## What the factor compares

**Amplitude density.** Let $k_0=2\pi/\lambda_0$ be the vacuum wavenumber, and let time enter as $e^{-i\omega t}$. In a homogeneous, non-magnetic, non-absorbing medium of index $n$, write a field travelling towards $+z$ as

$$\mathbf E(\mathbf x,z)=\int \mathbf A(\mathbf p)\,e^{ik_0(\mathbf p\cdot\mathbf x+\gamma z)}\,d^2p,\qquad \gamma=\sqrt{n^2-p^2}=n\cos\theta .$$

Here $\mathbf p$ holds the two transverse direction cosines multiplied by $n$, so $p=n\sin\theta$. The vector $\mathbf A$ is the plane-wave amplitude per unit area of $\mathbf p$. Subscripts $o$ and $i$ mark object and image space, each with its origin at the axial point of its own plane.

**Sine condition.** Let $m$ be the signed lateral magnification, image size over object size, so that a reduction lens has $|m|<1$. The sine condition pairs the directions by

$$\mathbf p_o=m\,\mathbf p_i,\qquad d^2p_o=m^2\,d^2p_i .$$

The sign of $m$ covers an inverted image, and $m^2$ is the Jacobian of the pairing in two dimensions.

**Result.** For a lossless lens, at every $\mathbf p$ inside the stop,

$$\boxed{\;|\mathbf A_i(\mathbf p)|=|m|\sqrt{\frac{n_o\cos\theta_o}{n_i\cos\theta_i}}\;|\mathbf A_o(m\mathbf p)|\;}$$

**Which constant.** If the density is taken per unit area of the plain direction cosines $\mathbf p/n$, each amplitude density is multiplied by its own $n^2$. The right-hand side then gains the constant $(n_i/n_o)^2$. The variation across the pupil is unchanged.

## First derivation: ray tubes between two spheres

**Step 1: from plane waves to a sphere.** Observe the object field at distance $R$ from the axial object point, in the direction of $(\mathbf p,\gamma)$. The phase of the integral is $k_0\Phi$, with $\Phi(\mathbf p')=\mathbf p'\cdot\mathbf x+\gamma(\mathbf p')z$. Since $\nabla\gamma=-\mathbf p'/\gamma$, it is stationary where $\mathbf x=z\,\mathbf p'/\gamma$. This selects the plane wave that travels towards the observer, $\mathbf p'=\mathbf p$.

The second derivatives of $\gamma$ have eigenvalues $-1/\gamma$ across the plane of incidence and $-n^2/\gamma^3$ within it. With $z=R\gamma/n$, the Hessian of $\Phi$ has eigenvalues $-R/n$ and $-Rn/\gamma^2$, and hence determinant $R^2/\gamma^2$. The stationary-phase theorem in two dimensions gives, for smooth $\mathbf A$ and $k_0R\to\infty$,

$$\mathbf E\to \mathbf f\,\frac{e^{ink_0R}}{R},\qquad \mathbf f=-\frac{2\pi i\,\gamma}{k_0}\,\mathbf A(\mathbf p).$$

**Step 2: the converging side.** In image space, place the sphere before the focus, at the position $-R(\mathbf p,\gamma)/n$. Now $z$ is negative, and both eigenvalues change sign. The determinant stays the same, and the prefactor $-i$ becomes $+i$. On both sides, therefore,

$$|\mathbf f|=\frac{2\pi}{k_0}\,\gamma\,|\mathbf A| .$$

**Step 3: power in a tube.** Let $Z_0$ be the vacuum impedance and let amplitudes be peak values. The mean irradiance on the sphere is $n|\mathbf f|^2/(2Z_0R^2)$. A tube of solid angle $d\Omega$ cuts out the area $R^2d\Omega$, so it carries

$$dP=\frac{n}{2Z_0}|\mathbf f|^2\,d\Omega .$$

The radius has dropped out, and the two spheres need not be equal in size.

**Step 4: solid angle in pupil coordinates.** With azimuth $\varphi$,

$$d^2p=p\,dp\,d\varphi=n^2\sin\theta\cos\theta\,d\theta\,d\varphi=n\gamma\,d\Omega .$$

The tube power becomes

$$dP=\frac{|\mathbf f|^2}{2Z_0\,\gamma}\,d^2p .$$

**Step 5: pass through the lens.** A lossless lens delivers the power of each object-side tube to the paired image-side tube. Using $d^2p_o=m^2d^2p_i$,

$$\frac{|\mathbf f_i|^2}{\gamma_i}=m^2\frac{|\mathbf f_o|^2}{\gamma_o}
\quad\Longrightarrow\quad
\frac{|\mathbf f_i|}{|\mathbf f_o|}=|m|\sqrt{\frac{\gamma_i}{\gamma_o}} .$$

**Step 6: return to plane waves.** Step 2 gives $|\mathbf A|\propto|\mathbf f|/\gamma$ with the same constant on both sides. Hence

$$\frac{|\mathbf A_i|}{|\mathbf A_o|}=\frac{\gamma_o}{\gamma_i}\,|m|\sqrt{\frac{\gamma_i}{\gamma_o}}=|m|\sqrt{\frac{\gamma_o}{\gamma_i}} .$$

Since $\gamma=n\cos\theta$, this is the result.

**Why the root turns over.** Steps 5 and 6 contain reciprocal square roots. The first belongs to the field strength on a reference sphere, the second to the amplitude density in the plane-wave integral. The conversion factor $\gamma_o/\gamma_i$ accounts for the difference. Putting the sphere's root directly into an integral over $d^2p$ omits this conversion.

## Second derivation: run the lens backwards

This route compares a forward field with a backward one. It uses neither a far field nor an expression for power.

**Step 1: two fields.** Field 1 travels forwards, with spectra $\mathbf A_o$ and $\mathbf A_i$ at the object and image planes. Field 2 has the same frequency and travels backwards, with spectra $\mathbf B_i$ and $\mathbf B_o$. The lens reflects neither. Between the planes there are no sources, and the material tensors are symmetric. Lorentz reciprocity then states

$$\nabla\cdot(\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1)=0 .$$

Both fields are confined laterally, so a distant side wall contributes nothing. The integral of the $z$-component is therefore the same over both planes.

**Step 2: evaluate it on a plane.** Integration over $\mathbf x$ pairs $\mathbf p$ in field 1 with $-\mathbf p$ in field 2. Let $\mathbf K=(\mathbf p,\gamma)$ be the scaled wave vector of field 1. The paired wave of field 2 has $-\mathbf K$. For brevity write $\mathbf A=\mathbf A(\mathbf p)$ and $\mathbf B=\mathbf B(-\mathbf p)$. Their magnetic amplitudes are $\mathbf K\times\mathbf A/Z_0$ and $-\mathbf K\times\mathbf B/Z_0$. Because both electric amplitudes are perpendicular to $\mathbf K$,

$$-\mathbf A\times(\mathbf K\times\mathbf B)-\mathbf B\times(\mathbf K\times\mathbf A)=-2\mathbf K\,(\mathbf A\cdot\mathbf B).$$

The $z$-component supplies $\gamma$. The common constants cancel between the planes, which leaves

$$\int\gamma_o\,\mathbf A_o(\mathbf p)\cdot\mathbf B_o(-\mathbf p)\,d^2p=\int\gamma_i\,\mathbf A_i(\mathbf p)\cdot\mathbf B_i(-\mathbf p)\,d^2p .$$

**Step 3: define the two transfers.** Take a rotationally symmetric lens that keeps radial and azimuthal linear polarisation separate. For either one, let the real unit vector $\mathbf e_o$ pass into the real unit vector $\mathbf e_i$. Forward transfer is

$$\mathbf A_o(m\mathbf p)=a(\mathbf p)\,\mathbf e_o,\qquad \mathbf A_i(\mathbf p)=T(\mathbf p)\,a(\mathbf p)\,\mathbf e_i .$$

Backward transfer is

$$\mathbf B_i(-\mathbf p)=b(\mathbf p)\,\mathbf e_i,\qquad \mathbf B_o(-m\mathbf p)=T'(\mathbf p)\,b(\mathbf p)\,\mathbf e_o .$$

**Step 4: apply reciprocity.** Substitute these forms and change the object-side variable to $m\mathbf p$, which brings in $m^2$:

$$\int m^2\gamma_o\,T'ab\,d^2p=\int\gamma_i\,Tab\,d^2p .$$

Here $\gamma_o$ is evaluated at $m\mathbf p$. The functions $a$ and $b$ are arbitrary inside the stop, so the integrands agree point by point:

$$m^2\gamma_o\,T'=\gamma_i\,T .$$

**Step 5: apply losslessness.** Real material tensors make $(\mathbf E_1^*,-\mathbf H_1^*)$ another solution of Maxwell's equations at the same frequency. Conjugation reverses every wave vector. The new solution enters from image space with amplitude $T^*a^*$ and leaves into object space with amplitude $a^*$. The backward transfer must therefore satisfy

$$T'\,T^*a^*=a^*\quad\Longrightarrow\quad T'T^*=1 .$$

**Step 6: eliminate the backward transfer.** Multiply the relation of step 4 by $T^*$:

$$\gamma_i|T|^2=m^2\gamma_o\,T'T^*=m^2\gamma_o
\quad\Longrightarrow\quad |T|=|m|\sqrt{\frac{\gamma_o}{\gamma_i}} .$$

Both polarisations have this modulus. Since the radial and azimuthal unit vectors are orthogonal in each space, the length of any transverse amplitude vector scales by the same factor. This is the result again. The phase of $T$ remains free, so the factor fixes no aberration.

## Reading the factor across the pupil

**Divide by the axial value.** In terms of the image-side coordinate $p$, the relative factor is

$$\rho(p)=\left[\frac{1-m^2p^2/n_o^2}{1-p^2/n_i^2}\right]^{1/4}
=1+\frac14\left(\frac1{n_i^2}-\frac{m^2}{n_o^2}\right)p^2+O(p^4).$$

The fourth root arises because each cosine is already a square root. For $|m|<n_o/n_i$, $\rho$ rises from the axis to the pupil edge. For $|m|=n_o/n_i$, the paired angles are equal and $\rho=1$ at every $p$.

**The 1x lens.** A 1x projection lens with numerical aperture 0.16 and the same gas on both sides has $|m|=1$ and $n_o=n_i$. Its relative factor is therefore 1 over the whole pupil. With a broadband mercury lamp, the argument applies to each frequency separately. If the lens is lossless and keeps $|m|=1$ at each of them, the factor stays 1 throughout the band, since $\lambda_0$ does not appear in it.

**A tempting substitute.** Letting $m\to0$ in $\rho$ leaves $1/\sqrt{\cos\theta_i}$, the factor for a distant object. With an assumed gas index of 1, using that limit for the 1x lens would raise the edge amplitude by 0.650 percent. The object-side cosine removes this rise.

**The same aperture with reduction.** Keep the numerical aperture and gas, but set $|m|$ to 0.25. The edge amplitude density now exceeds its axial value by 0.610 percent, relative to a uniform object-side spectrum.

**A model immersion lens.** Keep this reduction and the gas on the object side. Put a fluid of assumed index 1.4 on the image side, and choose a numerical aperture of 1.2. The relative factor at the edge is 1.36. On the reference sphere, the corresponding edge-to-axis field ratio is 0.735, for a uniform field strength on the object-side sphere. One lens thus gives a rise in one description and a fall in the other.

Step 6 of the first derivation, the return to plane waves, turns the falling curve of the reference sphere into the rising curve of the amplitude density. Both are plotted against $p$ for this immersion lens, with $|m|$ = 0.25, gas index 1 and fluid index 1.4, and each assumes that its own object-side quantity is uniform. They start together at the axis and separate ever faster towards the pupil edge at $p$ = 1.2.

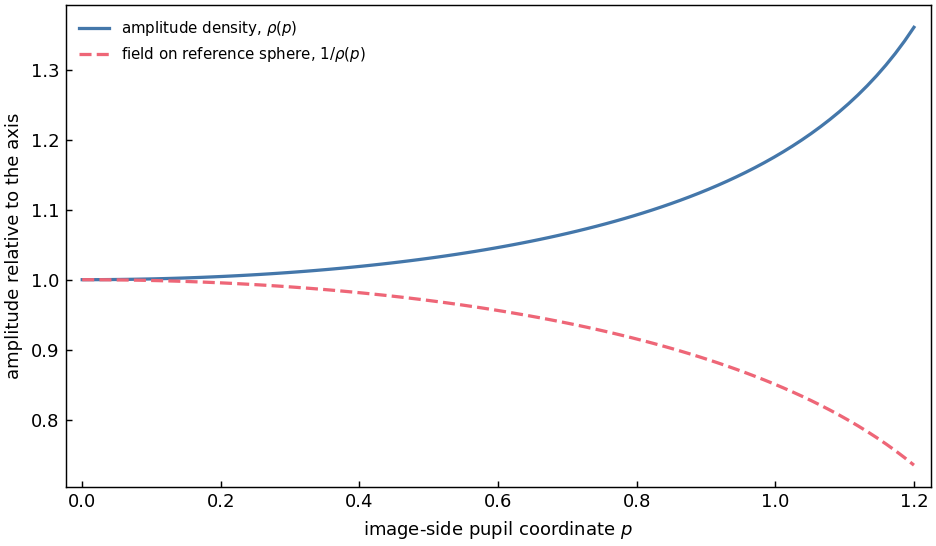

**Check the flux through the planes.** By Parseval's theorem and the $z$-component of the Poynting vector, a plane transmits

$$P=\frac{\lambda_0^2}{2Z_0}\int\gamma|\mathbf A|^2\,d^2p .$$

Squaring the result gives, for paired directions,

$$\gamma_i|\mathbf A_i|^2=m^2\,\gamma_o|\mathbf A_o|^2 .$$

Multiply both sides by $d^2p_i$ and replace $m^2\,d^2p_i$ on the right by $d^2p_o$:

$$\gamma_i|\mathbf A_i|^2\,d^2p_i=\gamma_o|\mathbf A_o|^2\,d^2p_o .$$

The flux through the image plane equals that through the object plane.

## What each route assumes

**Both routes** assume the sine condition over the open pupil, homogeneous non-absorbing outer media, a lossless lens without reflections, and propagating waves that pass inside the stop.

**The ray-tube route** also assumes:

- smooth spectra and reference spheres in the limit $k_0R\to\infty$;
- ray tubes that exchange no power with their neighbours.

It needs neither reciprocity nor separate polarisation channels.

**The reversal route** also assumes:

- real, symmetric material tensors at the chosen frequency;
- laterally confined fields;
- a transfer that links each image direction to one object direction;
- rotational symmetry with separate radial and azimuthal channels.

It needs neither the far-field limit nor a power balance for individual tubes.